## Why does the stress in a cap over a ratcheting metal pad level off at $\tau_0W/(2h)$?

**Question**

I am modelling a wide silver conductor, of width $W$, on a substrate. It is covered by an alumina cap of thickness $h$, anchored to the substrate along both edges of the conductor. The package above applies a steady shear stress $\tau_0$ to the top of the cap, much smaller than the yield strength of the metal, and the whole stack is cycled in temperature.

I want to show that ratcheting of the metal builds up a membrane stress in the cap that tends to $\tau_0W/(2h)$. Where does the factor $1/2$ come from, and which end is in tension? Why does the limit contain neither a modulus nor the yield strength? And how can a shear stress far below yield remove the support of the metal in the first place?

**Answer**

The limit follows from force balance on the cap together with the condition that its ends do not move. Sections 1 to 3 derive it and show that it bounds the states of partial support. Sections 4 and 5 show that a cyclically yielding metal does lose its shear stress, and find how many cycles that takes. Section 6 turns the limit into a cracking criterion, and section 7 puts in numbers.

### 1. Premises and equations for the cap

Let $x$ run across the pad from $-W/2$ to $W/2$, $y$ along the conductor, and $z$ upward. Tension is positive, and a prime means $\partial/\partial x$.

- **P1.** The cap is a flat membrane of uniform thickness $h\ll W$ that neither bends nor buckles. It is isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$. Strains are small and inertia is left out.
- **P2.** The conductor is long. Nothing depends on $y$, and the shear load adds no strain along $y$.
- **P3.** The top of the cap carries a uniform, constant traction $\tau_0>0$ in the $+x$ direction. The metal carries a shear stress $\tau_m(x)$, so it exerts a traction $-\tau_m$ along $x$ on the underside of the cap.
- **P4.** Both ends are anchored. The displacement $u(x)$ of the cap relative to the substrate obeys $u(-W/2)=u(W/2)=0$.

With $\tau_0=0$ the cap is taken to follow the substrate and to carry a uniform background stress $\sigma_r(T)$, made up of residual and thermal stress. A uniform stress has no gradient and drops out of the force balance. I write $\sigma(x)$ for the *added* membrane stress, averaged over the thickness, so that the total stress along $x$ is $\sigma_r+\sigma$.

Take the strip of cap between $x$ and $x+dx$, of unit length along $y$. Its two cut faces contribute a net force $h\sigma'\,dx$, its top contributes $\tau_0\,dx$, and its underside contributes $-\tau_m\,dx$. These sum to zero, so

$$h\,\sigma'=\tau_m-\tau_0. \tag{1}$$

By P2 the added strain along $y$ vanishes, and Hooke's law then requires an added stress $\nu\sigma$ along $y$. The added strain along $x$ is therefore $u'=(\sigma-\nu^2\sigma)/E$, or

$$\sigma=\bar E\,u',\qquad \bar E=\frac{E}{1-\nu^2}. \tag{2}$$

Integrating (2) across the pad gives $\bar E$ times the difference of the end displacements, which is zero by P4:

$$\int_{-W/2}^{W/2}\sigma\,dx=0. \tag{3}$$

### 2. The stress after complete transfer

Complete transfer means that the metal carries no shear: $\tau_m=0$ across the whole pad. Equation (1) becomes $\sigma'=-\tau_0/h$, with the solution

$$\sigma(x)=C-\frac{\tau_0x}{h}. \tag{4}$$

Force balance leaves the constant $C$ open, because a uniform stress between two anchors is in equilibrium by itself. The term in $x$ is odd and integrates to zero, so (3) reads $CW=0$. Hence $C=0$ and

$$\boxed{\;\sigma(x)=-\frac{\tau_0x}{h},\qquad \sigma(\mp W/2)=\pm\sigma_\infty,\qquad \sigma_\infty=\frac{\tau_0W}{2h}.\;} \tag{5}$$

The end at $x=-W/2$, from which the traction pulls the cap away, is in added tension. The end at $x=+W/2$, toward which the traction pushes the cap, is in added compression of the same size.

Integrating (2) from the left anchor gives the displacement,

$$u(x)=\frac{\tau_0}{2\bar Eh}\left(\frac{W^2}{4}-x^2\right),\qquad u(0)=\frac{\tau_0W^2}{8\bar Eh}, \tag{6}$$

which vanishes at the right anchor as P4 demands.

The applied force per unit length of conductor is $\tau_0W$. By (5) each anchor takes $h\sigma_\infty=\tau_0W/2$ of it, one by pulling and the other by pushing. The modulus is absent from (5) because it is a constant factor that cancels in (3). The properties of the metal are absent because the metal enters (1) through $\tau_m$, which has been set to zero.

To see that the factor $1/2$ expresses the equal sharing between the anchors, replace P4 for a moment by two linear springs. Let their compliances $c_-$ and $c_+$ be the displacements per unit line force at the left and right ends. A tensile stress pulls each anchor toward the middle of the pad, so

$$u(-W/2)=c_-h\,(C+\sigma_\infty),\qquad u(W/2)=-c_+h\,(C-\sigma_\infty).$$

By (2) and (4) the difference $u(W/2)-u(-W/2)$ equals $CW/\bar E$. Solving for $C$ gives

$$C=\sigma_\infty\,\frac{h\,(c_+-c_-)}{W/\bar E+h\,(c_++c_-)}. \tag{7}$$

Equal compliances give $C=0$ and reproduce (5). A free right end, $c_+\to\infty$, gives $C=\sigma_\infty$, and the left end then carries the whole load at a stress $\tau_0W/h$. From here on P4 holds again.

### 3. Partial support gives a smaller stress

Let $q=\tau_0-\tau_m$ be the part of the traction that the metal does not take up, and let $\sigma_e=\sigma(-W/2)$ be the stress at the left end. Integrating (1) gives

$$\sigma(x)=\sigma_e-\frac1h\int_{-W/2}^{x}q(s)\,ds.$$

Insert this in (3) and exchange the order of integration. The load at $s$ contributes for all $x$ between $s$ and $W/2$, so it acquires the weight $W/2-s$. Dividing by $W$,

$$\sigma_e=\frac1h\int_{-W/2}^{W/2}\left(\frac12-\frac sW\right)q(s)\,ds. \tag{8}$$

Substituting (8) back and splitting the integral at $s=x$ gives

$$\sigma(x)=\frac1h\int_x^{W/2}\left(\frac12-\frac sW\right)q\,ds-\frac1h\int_{-W/2}^{x}\left(\frac12+\frac sW\right)q\,ds. \tag{9}$$

Suppose that $0\le\tau_m\le\tau_0$ everywhere, so that also $0\le q\le\tau_0$. Both weights in (9) are non-negative on the pad. An upper bound follows by putting $q=\tau_0$ in the first integral and $q=0$ in the second, and a lower bound by the opposite choice:

$$-\sigma_\infty\left(\frac12+\frac xW\right)^2\le\sigma(x)\le\sigma_\infty\left(\frac12-\frac xW\right)^2. \tag{10}$$

Both squares are at most 1. Thus $|\sigma|\le\sigma_\infty$ at every point, for any distribution of support between $0$ and $\tau_0$.

### 4. Why cycling relaxes the shear in the metal

The metal needs premises of its own.

- **P5.** The metal is a layer of thickness $H\ll W$, bonded to the cap and to a substrate that expands thermally but is otherwise rigid. It is described by a shear-lag model, in which each vertical column is a piece of uniform film. The column has the in-plane normal strains of the substrate and an engineering shear strain $\gamma=u/H$. Its stresses are $\sigma_{xx}=\sigma_{yy}=\sigma_m$ and $\sigma_{xz}=\tau_m$, with the other components zero.
- **P6.** The metal is isotropic and elastic–perfectly plastic, with shear modulus $\mu$, biaxial modulus $M$ and uniaxial yield strength $Y$. It obeys the von Mises condition and the associated flow rule. All material constants are independent of temperature.
- **P7.** The temperature swings back and forth over a range $\Delta T$. The expansion coefficient of the metal exceeds that of the substrate by $\Delta\alpha>0$. The traction is applied while the metal is elastic and has no plastic shear strain. It satisfies $\tau_0\ll Y$, and the equations are kept to first order in $\tau_0/Y$.

Let $\varepsilon^p$ be the plastic strain along $x$, which equals that along $y$. The elastic, plastic and thermal strain increments of the metal must add up to the thermal strain increment of the substrate:

$$\frac{d\sigma_m}{M}+d\varepsilon^p+\Delta\alpha\,dT=0. \tag{11}$$

The mean stress is $2\sigma_m/3$. The stress deviator therefore has the components $s_{xx}=s_{yy}=\sigma_m/3$, $s_{zz}=-2\sigma_m/3$ and $s_{xz}=s_{zx}=\tau_m$. The von Mises condition $\tfrac32s_{ij}s_{ij}=Y^2$, summed over repeated indices, becomes

$$\sigma_m^2+3\tau_m^2=Y^2. \tag{12}$$

The flow rule is $d\varepsilon^p_{ij}=s_{ij}\,d\Lambda$ with $d\Lambda\ge0$. It gives $d\varepsilon^p=\sigma_m\,d\Lambda/3$. The engineering shear strain is twice the tensor component, so its plastic part changes by $d\gamma^p=2\tau_m\,d\Lambda$. Since $d\varepsilon^p$ has the sign of $\sigma_m$, eliminating $d\Lambda$ gives

$$d\gamma^p=\frac{6\tau_m}{|\sigma_m|}\,|d\varepsilon^p|. \tag{13}$$

This is the ratchet. The thermal mismatch brings the metal to yield, and while it yields, any nonzero shear stress produces plastic shear. The increment $d\varepsilon^p$ changes sign between heating and cooling, whereas $d\gamma^p$ keeps the sign of $\tau_m$ in both.

By (12), $|\sigma_m|=Y\sqrt{1-3\tau_m^2/Y^2}$ during flow, which equals $Y$ to first order in $\tau_m/Y$. A reversal of the temperature first unloads the metal elastically. By (11), carrying $\sigma_m$ from $+Y$ to $-Y$, or back, uses up a mismatch strain $2Y/M$. If $\Delta\alpha\,\Delta T\le2Y/M$, the swing fits within this elastic range and plastic flow does not recur from cycle to cycle.

If $\Delta\alpha\,\Delta T>2Y/M$, a full swing ends with the metal at yield, whatever its starting stress. Each later swing then produces a plastic strain of magnitude

$$\Delta\varepsilon^p=\Delta\alpha\,\Delta T-\frac{2Y}{M}, \tag{14}$$

and I assume this case in what follows.

Define the continuous variable $N=\int|d\varepsilon^p|/(2\Delta\varepsilon^p)$, which starts at zero. A cycle contains two swings, so after the first full swing $N$ advances by one per cycle. With $|\sigma_m|=Y$, equation (13) becomes

$$\frac{\partial\gamma^p}{\partial N}=\frac{\tau_m}{\eta},\qquad \eta=\frac{Y}{12\,\Delta\varepsilon^p}. \tag{15}$$

The plastic shear strain at a point thus keeps changing as long as $\tau_m$ is nonzero there. A state that repeats from cycle to cycle with a steady $\tau_m$ must have $\tau_m=0$, which is the state of section 2.

### 5. The approach to the limit

The shear strain of the metal is the sum of an elastic and a plastic part. Together with (1) and (2), this gives

$$u=H\left(\frac{\tau_m}{\mu}+\gamma^p\right),\qquad \bar Eh\,u''=\tau_m-\tau_0. \tag{16}$$

**The initial state.** At $N=0$ we have $\gamma^p=0$, and eliminating $u$ gives

$$\tau_m-\lambda^2\tau_m''=\tau_0,\qquad \lambda=\sqrt{\frac{\bar EhH}{\mu}}. \tag{17}$$

The anchors impose $\tau_m=0$ at both ends, because $u=H\tau_m/\mu$ vanishes there. The solution is

$$\tau_m(x,0)=\tau_0\left[1-\frac{\cosh(x/\lambda)}{\cosh(W/2\lambda)}\right].$$

Here $q$ is even in $x$, so the term $s/W$ in (8) integrates to zero, and

$$\sigma_e(0)=\frac{\tau_0\lambda}{h}\tanh\frac{W}{2\lambda}. \tag{18}$$

For $W\gg\lambda$ this tends to $\tau_0\lambda/h$. Before ratcheting, each anchor of a wide pad therefore collects the traction from a length $\lambda$. After complete transfer it collects the traction from a length $W/2$.

**The evolution.** Differentiate both equations (16) with respect to $N$, use (15), and eliminate $u$:

$$\frac{\partial}{\partial N}\left(\tau_m-\lambda^2\tau_m''\right)=\frac{\mu}{\eta}\,\lambda^2\tau_m''. \tag{19}$$

At the ends $u$ stays zero, so (15) and (16) give $\partial\tau_m/\partial N=-(\mu/\eta)\tau_m$ there. Since $\tau_m$ starts from zero at the ends, it remains zero.

The problem is even in $x$. The even modes that vanish at the ends are $\cos k_nx$, with $k_n=n\pi/W$ and $n$ odd. On the open interval of the pad, the constant 1 has the Fourier series

$$1=\sum_{n\ \mathrm{odd}}b_n\cos k_nx,\qquad b_n=\frac{4\,(-1)^{(n-1)/2}}{n\pi}.$$

On each mode, a second derivative acts as the factor $-k_n^2$. Equation (17) then gives the initial amplitude $\tau_0b_ng_n$, and (19) makes that amplitude decay at a rate $r_n$, where

$$g_n=\frac{1}{1+\lambda^2k_n^2},\qquad r_n=\frac{\mu}{\eta}\,\frac{\lambda^2k_n^2}{1+\lambda^2k_n^2}=\frac{\mu}{\eta}\,(1-g_n).$$

The shear stress in the metal is

$$\tau_m(x,N)=\tau_0\sum_{n\ \mathrm{odd}}b_ng_n\,e^{-r_nN}\cos k_nx. \tag{20}$$

The rates increase with $n$, so $|\tau_m|\le\tau_0e^{-r_1N}\sum|b_n|g_n$. The last sum converges, because its terms fall as $1/n^3$. Hence $\tau_m\to0$ uniformly across the pad, and the transfer becomes complete as $N\to\infty$.

For the end stress, insert (20) in (8). The odd part of the weight again drops out, and the integral of $\cos k_nx$ across the pad is $Wb_n/2$. Using $b_n^2/2=8/(n^2\pi^2)$,

$$\sigma_e(N)=\sigma_\infty\left[1-\sum_{n\ \mathrm{odd}}\frac{8\,g_n}{n^2\pi^2}\,e^{-r_nN}\right]. \tag{21}$$

Every term of the sum is positive and decreases with $N$. The end stress therefore rises monotonically from (18) to $\sigma_\infty$. The slowest mode decays by a factor $e$ in

$$N_1=\frac1{r_1}=\frac{\eta}{\mu}+\frac{\eta\,W^2}{\pi^2\bar EhH} \tag{22}$$

cycles. The moduli, the yield strength and the temperature range all enter this number of cycles, while the limit (5) is independent of them.

**The bound holds throughout.** To apply (10) at every $N$, we need $0\le\tau_m\le\tau_0$. For a function $f$, let $Gf$ denote the solution $v$ of $v-\lambda^2v''=f$ that vanishes at both ends. At an interior maximum $v''\le0$, so $v\le f$ there. At an interior minimum $v''\ge0$, so $v\ge f$ there. Consequently, if $f$ lies between $0$ and $\tau_0$, so does $Gf$.

The operator $G$ multiplies mode $n$ by $g_n$. Put $a=\mu N/\eta$, so that $e^{-r_nN}=e^{-a}e^{ag_n}$, and expand the second exponential in (20):

$$\tau_m(x,N)=\sum_{j=0}^{\infty}\frac{e^{-a}a^j}{j!}\,G^{\,j+1}\tau_0.$$

The weights are non-negative and sum to 1, and each function $G^{\,j+1}\tau_0$ lies between $0$ and $\tau_0$. Their weighted mean $\tau_m$ lies in the same range. Thus (10) holds at every stage, and the premise $\tau_0\ll Y$ ensures the condition $\tau_m\ll Y$ used in section 4.

### 6. Consequence for cracking

Add the premise that the cap cracks when its total membrane stress along $x$ reaches a tensile strength $\sigma_c$. Let $\sigma_r^{\max}<\sigma_c$ be the largest background stress during a cycle. By (10) the total stress does not exceed $\sigma_r^{\max}+\sigma_\infty$. The criterion is therefore not met at any number of cycles if

$$W<W_c=\frac{2h\,(\sigma_c-\sigma_r^{\max})}{\tau_0}. \tag{23}$$

If $W>W_c$, equation (21) shows that $\sigma_e$ exceeds $\sigma_c-\sigma_r^{\max}$ from some finite $N$ on. The criterion is then met within one further cycle, by the time the background stress next peaks. It is met at $x=-W/2$, because $\tau_m\le\tau_0$ in (1) makes $\sigma$ non-increasing in $x$.

### 7. Numbers for an alumina cap over silver

Take a conductor of width $W$ = 100 µm and thickness $H$ = 2 µm, under a cap of thickness $h$ = 0.5 µm. The traction is $\tau_0$ = 5 MPa and the temperature range is $\Delta T$ = 150 K.

For silver, the compiled room-temperature elastic constants listed by Blaschke are $C_{11}$ = 123.99 GPa, $C_{12}$ = 93.67 GPa and $C_{44}$ = 46.12 GPa. The compiled expansion coefficient from Kaye and Laby Online (NPL) is 18.9 ppm/K. To obtain the isotropic solid of P6, I assume the Voigt (uniform-strain) average over randomly oriented grains, with bulk modulus $K$:

$$K=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad M=\frac{18K\mu}{3K+4\mu}.$$

This gives $K$ = 104 GPa, $\mu$ = 33.7 GPa and $M$ = 141 GPa.

The remaining values are assumed parameters of the model, and the results that rest on them are the model's:

- for the metal, $Y$ = 100 MPa;
- for the substrate, an expansion coefficient of 3 ppm/K;
- for the cap, $E$ = 200 GPa, $\nu$ = 0.25, $\sigma_r^{\max}$ = 200 MPa and $\sigma_c$ = 600 MPa.

**Ratcheting.** The threshold range is $2Y/(M\Delta\alpha)$ = 89.1 K, which the applied range exceeds. Equations (14) and (15) give $\Delta\varepsilon^p$ = 0.0969 % and $\eta$ = 8.60 GPa. With $\tau_m\le\tau_0$, the flow stress $|\sigma_m|$ from (12) differs from $Y$ by at most 0.38 %.

**Initial and limiting stress.** The plane-strain modulus is $\bar E$ = 213 GPa, and the shear-lag length is $\lambda$ = 2.51 µm. The added end stress starts at 25.1 MPa by (18). Its limit by (5) is

**$\sigma_\infty=\tau_0W/(2h)$ = 500 MPa,**

tensile at $x=-W/2$ and compressive at $x=+W/2$. This is 100 times the applied traction and 19.9 times the initial end stress. By (6) the middle of the cap has then moved 58.6 nm, which corresponds to a shear strain of 2.93 % in the metal.

The position $x$ runs from anchor to anchor in the plot, which shows the added stress $\sigma$ from (1), (3) and (20) at $N=0$, after 10, 30 and 100 cycles, and in the limit, with $W$ = 100 µm, $\tau_0$ = 5 MPa and the other values as above. At first the added stress is confined to a few lengths $\lambda$ from each anchor. Cycling spreads it inward and raises it, until the profile becomes the straight line (5), with 500 MPa of added tension at the left end and as much added compression at the right.

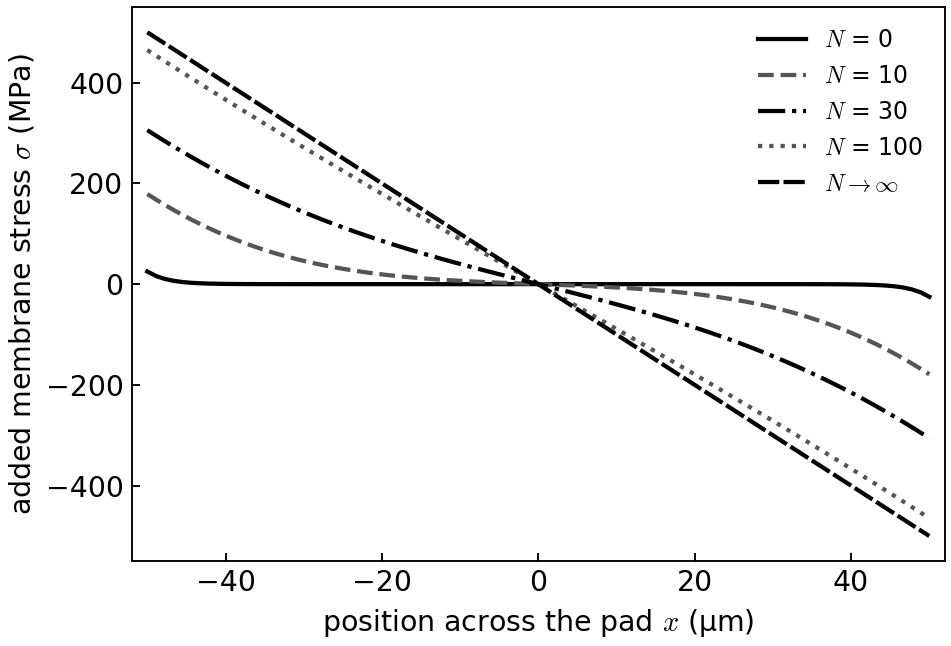

**Build-up.** Equation (22) gives $N_1$ = 41.1 cycles, and (21) gives the following values.

| $N$ | $\sigma_e$ (MPa) | $\sigma_e/\sigma_\infty$ |
|---|---|---|
| 0 | 25.1 | 0.050 |
| 10 | 179 | 0.358 |
| 30 | 306 | 0.612 |
| 100 | 465 | 0.929 |
| 200 | 497 | 0.994 |
| $\infty$ | 500 | 1 |

**Cracking.** The margin $\sigma_c-\sigma_r^{\max}$ is 400 MPa, which lies between the initial and the limiting end stress. The model cap therefore survives the first application of the traction, and its added end stress reaches the margin at $N$ = 57. By (23), it stays below its strength for any number of cycles if the conductor is narrower than 80 µm or, at the original width, if the cap is thicker than 0.625 µm.